You want to measure the thermal conductivity of a bare substrate with a heated metal line. An alternating current warms the line, and the in-phase temperature oscillation falls as the logarithm of the current frequency rises. The steepness of that fall gives the conductivity: the gentler the slope, the higher the reported value. The sweep is to run from 100 to 1000 Hz, with the slope wrong by less than 2 %. Which line should you deposit?

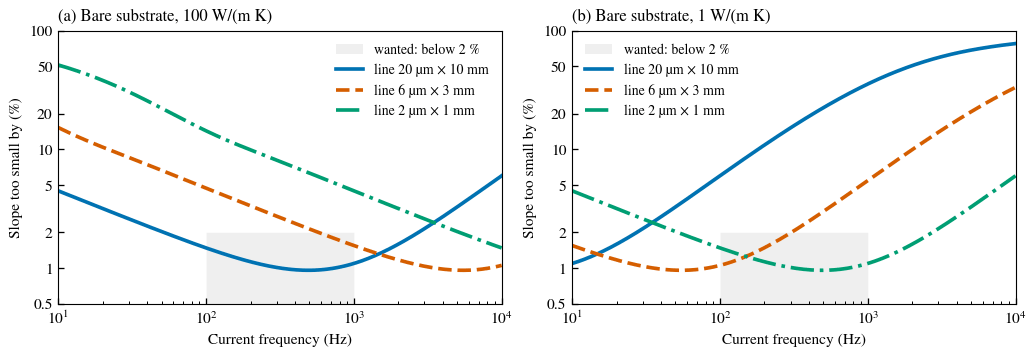

**What is drawn.** Two panels stand side by side with the same logarithmic axes. Current frequency runs from 10 Hz to 10 kHz, and the vertical axis shows by what percentage the slope is too small, from 0.5 to 100. Panel (a) is for a substrate of 100 W/(m K), panel (b) for one of 1 W/(m K). A light grey box in each marks the target: 100 to 1000 Hz, below 2 %.

Each panel has three curves, one per line: solid blue for 20 µm × 10 mm, dashed orange for 6 µm × 3 mm, and dash-dotted teal for 2 µm × 1 mm.

In (a), blue is a shallow valley with its floor near 500 Hz, and it crosses the whole box without leaving it. Orange starts near 15 %, enters the box only in its right-hand part, and bottoms out between 5 and 6 kHz. Teal starts near 50 %, passes above the box and is still falling at the right edge.

In (b), the roles are reversed. Teal now has its valley inside the box. Orange has its floor between 50 and 60 Hz, enters the box from the left and leaves through the top. Blue climbs all the way from about 1 % to nearly 80 %, far above the box.

**Why there are valleys.** The curves are calculated by adding two losses, both governed by the thermal depth, the distance heat travels into the substrate during an oscillation. This depth shrinks as one over the square root of frequency.

- On the left of a valley, the depth is not small enough compared with the line's length, and heat escapes around the ends. Teal in (a) shows the square-root law: from 100 Hz to 10 kHz, a factor of 100, its error drops about tenfold.
- On the right, the depth is no longer large compared with the line's width. Heat then flows more nearly straight down, and the sideways spreading that produces the logarithm is lost.

**What to choose.** For 100 W/(m K), take the 20 µm line; for 1 W/(m K), the 2 µm line. The wrong choice is costly: with the 20 µm line on the poor conductor, the slope at 1000 Hz is about 35 % too small, so the conductivity deduced there is $1/0.65\approx1.5$ times the true one.

If only the 6 µm line is available for the poor conductor, shorten the sweep. Its upper limit is where the dashed curve in (b) leaves the top of the box, which gives you slightly less than half a decade above 100 Hz.

**A substrate in between.** Blue in (a) and teal in (b) are the same curve. All three lines are 500 times as long as they are wide, and both substrates have the same heat capacity per volume, $2\times10^6$ J/(m³ K). Changing the width or the conductivity therefore only slides one common valley sideways. Its position scales as conductivity divided by width squared, so for this sweep

$$w\approx 2\ \text{µm}\,\sqrt{\frac{k}{1\ \text{W/(m K)}}},$$

where $w$ is the full width and $k$ the expected conductivity.

For 10 W/(m K) this gives 6.3 µm, close to the line that suited neither panel. To check it, slide the orange curve of (b) one decade to the right. The stretch now drawn between 10 and 100 Hz then lies over the sweep; read its highest point to find the worst error you would accept.

Sliding never lowers the valley floor. For that, make the line longer at the same width, which reduces the end loss alone.

**Before you deposit it.** The calculation gives the line no heat capacity and the substrate unlimited thickness. At 100 Hz the thermal depth is 0.28 mm for 100 W/(m K) and 0.028 mm for 1 W/(m K); the real substrate must be much thicker than that.